# Mesh convergence and the Pomeranchuk divergence

## Statement

Let the phonon lifetime in a three-dimensional crystal obey $\tau\propto\omega^{-p}$, and let a mesh of $N^3$ wavevectors miss the cell around $\mathbf q=0$.

- For $p<3$ the missed modes carry a share $N^{-(3-p)}$ of the bulk conductivity $\kappa$. For $p=2$, $\kappa$ is linear in $1/N$.
- For $p\ge 3$ bulk $\kappa$ diverges: as $\ln N$ for $p=3$, as $N^{p-3}$ for $p>3$. A further scattering rate $\propto\omega^r$ removes the divergence if and only if $r<3$.
- For Rayleigh scattering alone, $p=4$ and $\kappa$ grows linearly with $N$.

## Premises

The model has relaxation times, three branches of equal sound speed $v$, one atom of volume $V_0$ per cell, and a Debye cutoff $\omega_D=v(6\pi^2/V_0)^{1/3}$. The missed cell is replaced by a sphere of equal volume, so $\omega_{\min}=\omega_D/N$. Here $\kappa(N)$ is the integral over all modes outside this sphere. Each mode has the classical heat capacity $k_B$ unless a temperature is stated. Rates add, and their power laws hold up to $\omega_D$.

## Dimensional analysis

Write $\tau^{-1}=A\omega^p$, so $A$ has the dimension time$^{\,p-1}$. A conductivity linear in $k_B$ and in $1/A$, built with $v$ and one frequency, must scale as
$$\frac{k_B}{vA}\,\omega^{3-p}.$$
At $\omega=\omega_{\min}$ this gives the power $N^{p-3}$.

## Proof for one power law

The angular average of $v_x^2$ is $v^2/3$, and three branches contribute:
$$\kappa(N)=\frac{k_B}{2\pi^2v}\int_{\omega_D/N}^{\omega_D}\omega^2\tau\,d\omega=\kappa_0\,\frac{1-N^{-(3-p)}}{3-p},\qquad \kappa_0=\frac{k_B\,\omega_D^{3-p}}{2\pi^2vA}.$$

For $p<3$ the limit is $\kappa_0/(3-p)$, which proves the share. With $\delta=3-p$ the regimes are:

- $|\delta|\ln N\ll1$: $\kappa/\kappa_0=\ln N-\tfrac12\delta(\ln N)^2+\dots$
- $\delta\ln N\gg1$: $\kappa/\kappa_0=(1-N^{-\delta})/\delta$, nearly converged.
- $-\delta\ln N\gg1$: $\kappa/\kappa_0=(N^{|\delta|}-1)/|\delta|$, divergent.

The crossover lies at $N\sim e^{1/|\delta|}$.

**Discrete sums.** Take a cubic mesh of spacing $h\propto1/N$ that tiles the zone, with $\mathbf q=0$ omitted. For $p>3$ the sum $h^3\sum|h\mathbf n|^{-p}$ is $h^{3-p}$ times a convergent lattice sum, up to a bounded term. For $1<p<3$, the linear term cancels within each cell, so the cell errors are $h^{3-p}\,O(|\mathbf n|^{-p-2})$ and summable. The total error is a constant times $N^{-(3-p)}$, plus $O(N^{-2})$ if the rest of the integrand is smooth and periodic.

## Rayleigh scattering and temperature

For $p=4$, put $\theta=\hbar\omega_D/k_BT$ and $n(y)=1/(e^y-1)$. The Bose heat capacity per mode is $-k_By^2\,dn/dy$ with $y=\hbar\omega/k_BT$, so
$$\kappa(N)=\kappa_0\,\theta\,[\,n(\theta/N)-n(\theta)\,].$$

- $\theta\ll1$: $\kappa/\kappa_0=N-1-\frac{\theta^2}{12}\left(1-\frac1N\right)+\dots$
- $N\gg\theta$: $\kappa/\kappa_0=N-\frac{\theta}{2}-\theta n(\theta)+\frac{\theta^2}{12N}+\dots$
- $\theta\gg N>2$: $\kappa/\kappa_0=\theta e^{-\theta/N}(1+e^{-\theta/N}+\dots)$

The crossover is $N\sim\theta$. At any fixed $T>0$ the linear divergence remains.

## A second channel

If $\tau^{-1}\ge B\omega^r$ with $r<3$, the integrand is at most $\omega^{2-r}/B$, which is integrable at zero. If $r\ge3$, the total rate is at most a constant times $\omega^3$ near zero, and the integral diverges.

For $\tau^{-1}=A\omega^4+B\omega^2$ let $s=\sqrt{B/A}/\omega_D$. In the classical limit
$$\kappa(N)=\frac{\kappa_0}{s}\left[\arctan\frac1s-\arctan\frac1{Ns}\right].$$

- $Ns\ll1$: $\kappa/\kappa_0=N-1-\frac{s^2}{3}(N^3-1)+\dots$
- $Ns\gg1$: $\kappa=\kappa_\infty-\kappa_0\left[\frac{1}{Ns^2}-\frac{1}{3N^3s^4}+\dots\right]$
- $s\ll1$: $\kappa_\infty/\kappa_0=\frac{\pi}{2s}-1+\frac{s^2}{3}+\dots$
- $s\gg1$: $\kappa_\infty/\kappa_0=\frac1{s^2}-\frac1{3s^4}+\dots$

The mesh crossover is $N_c=1/s$. As $B\to0$, $\kappa_\infty$ diverges as $B^{-1/2}$. The extrapolation $2\kappa(2N)-\kappa(N)$ cancels the $1/N$ term and leaves the error $-\kappa_0/(4s^4N^3)$ to leading order.

## Numbers for a SiGe model

Take a Ge fraction $c=$ 0.3 and masses 28.085 and 72.63 amu. Assumed parameters are $V_0=$ 0.02 nm³ and $v=$ 5000 m/s. Klemens' formula for weak mass disorder at long wavelengths gives
$$A=\frac{V_0g_2}{4\pi v^3},\qquad g_2=\sum_i c_i\left(1-\frac{m_i}{\bar m}\right)^2.$$

Hence $g_2=$ 0.243, $A=$ 3.09 × 10⁻⁴² s³, $\omega_D=$ 7.18 × 10¹³ s⁻¹ and $\kappa_0=$ 0.631 W/(m K). At 300 K, $\theta=$ 1.83.

The second channel has an assumed $B=$ 2 × 10⁻¹⁷ s, which gives $N_c=$ 28.2 and $\kappa_\infty=$ 27.3 W/(m K). Conductivities in W/(m K) are:

| $N$ | Rayleigh, classical | Rayleigh, 300 K | With $B\omega^2$, classical |
|---:|---:|---:|---:|
| 10 | 5.68 | 5.53 | 5.43 |
| 30 | 18.3 | 18.1 | 13.9 |
| 100 | 62.5 | 62.3 | 22.4 |
| 200 | 126 | 125 | 24.8 |

Linear extrapolation of the last column from its last two rows gives 27.2 W/(m K), closer to $\kappa_\infty$ than either row. The Rayleigh columns have no finite limit to extrapolate to.

The two curves nearly coincide on coarse meshes and separate around $N_c$: with Rayleigh scattering alone $\kappa$ keeps rising, while with the second channel it levels off towards $\kappa_\infty$. Plotted is the classical $\kappa(N)$ of the SiGe model on logarithmic axes, at fixed $c=$ 0.3, $V_0=$ 0.02 nm³ and $v=$ 5000 m/s, with $B=$ 2 × 10⁻¹⁷ s in the second channel.

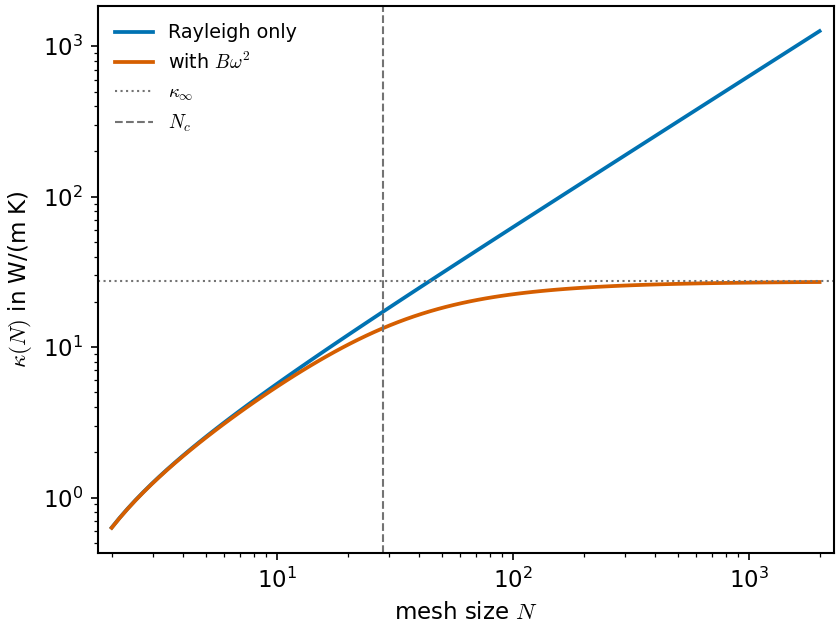

